# When do you need the exact susceptibility?

A long chain of classical unit spins $\mathbf{s}_i$ has nearest-neighbour energy $-J\,\mathbf{s}_i\cdot\mathbf{s}_{i+1}$ with $J<0$. Its susceptibility $\chi$, divided by the value $\chi_{Curie}$ for uncoupled spins, is known exactly and depends only on $a=|J|/k_BT$. The figure compares three shortcuts with that exact result for $J=-10$ meV.

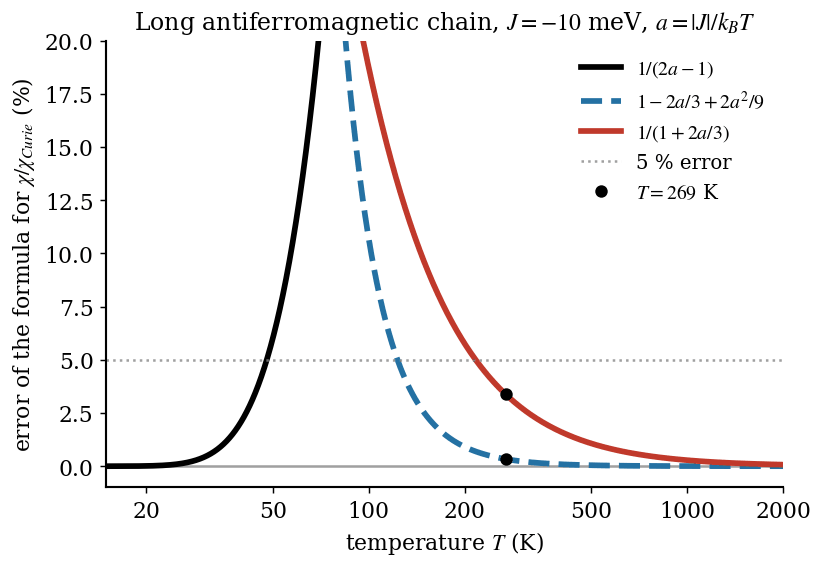

**Question.** You study a similar chain with $J=-5$ meV and accept errors up to 5 %. You may switch between all three shortcuts. In which temperature range do you still need the exact formula?

- **A.** about 48–124 K
- **B.** about 24–110 K
- **C.** about 24–62 K
- **D.** about 96–248 K

**Answer: C.** Find where the black and the blue dashed curves cross the dotted line. Between these crossings, no shortcut meets the tolerance. Since the errors depend only on $a$, halving $|J|$ halves both crossing temperatures.

In general, use $1/(2a-1)$ for $k_BT$ below about $0.4|J|$, and the series $1-2a/3+2a^2/9$ above about $1.1|J|$. The low-temperature formula is so good because it replaces $\coth a$ by 1 in the exact result, an error that dies off as $e^{-2a}$.

**Why the others fail**

- **A** is the gap for the chain in the figure, without rescaling. At 40 K your chain corresponds to 80 K on the axis, where every curve is off the top.
- **B** ends at the rescaled crossing of the red curve. This Curie–Weiss form is right to first order in $a$, but expanding it gives a second-order term of $4a^2/9$, twice the correct one. The series takes over at much lower temperature.
- **D** rescales the wrong way. Its range corresponds to 192–496 K on the axis, where the blue curve is already close to zero.

The run behind this took 0.1 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
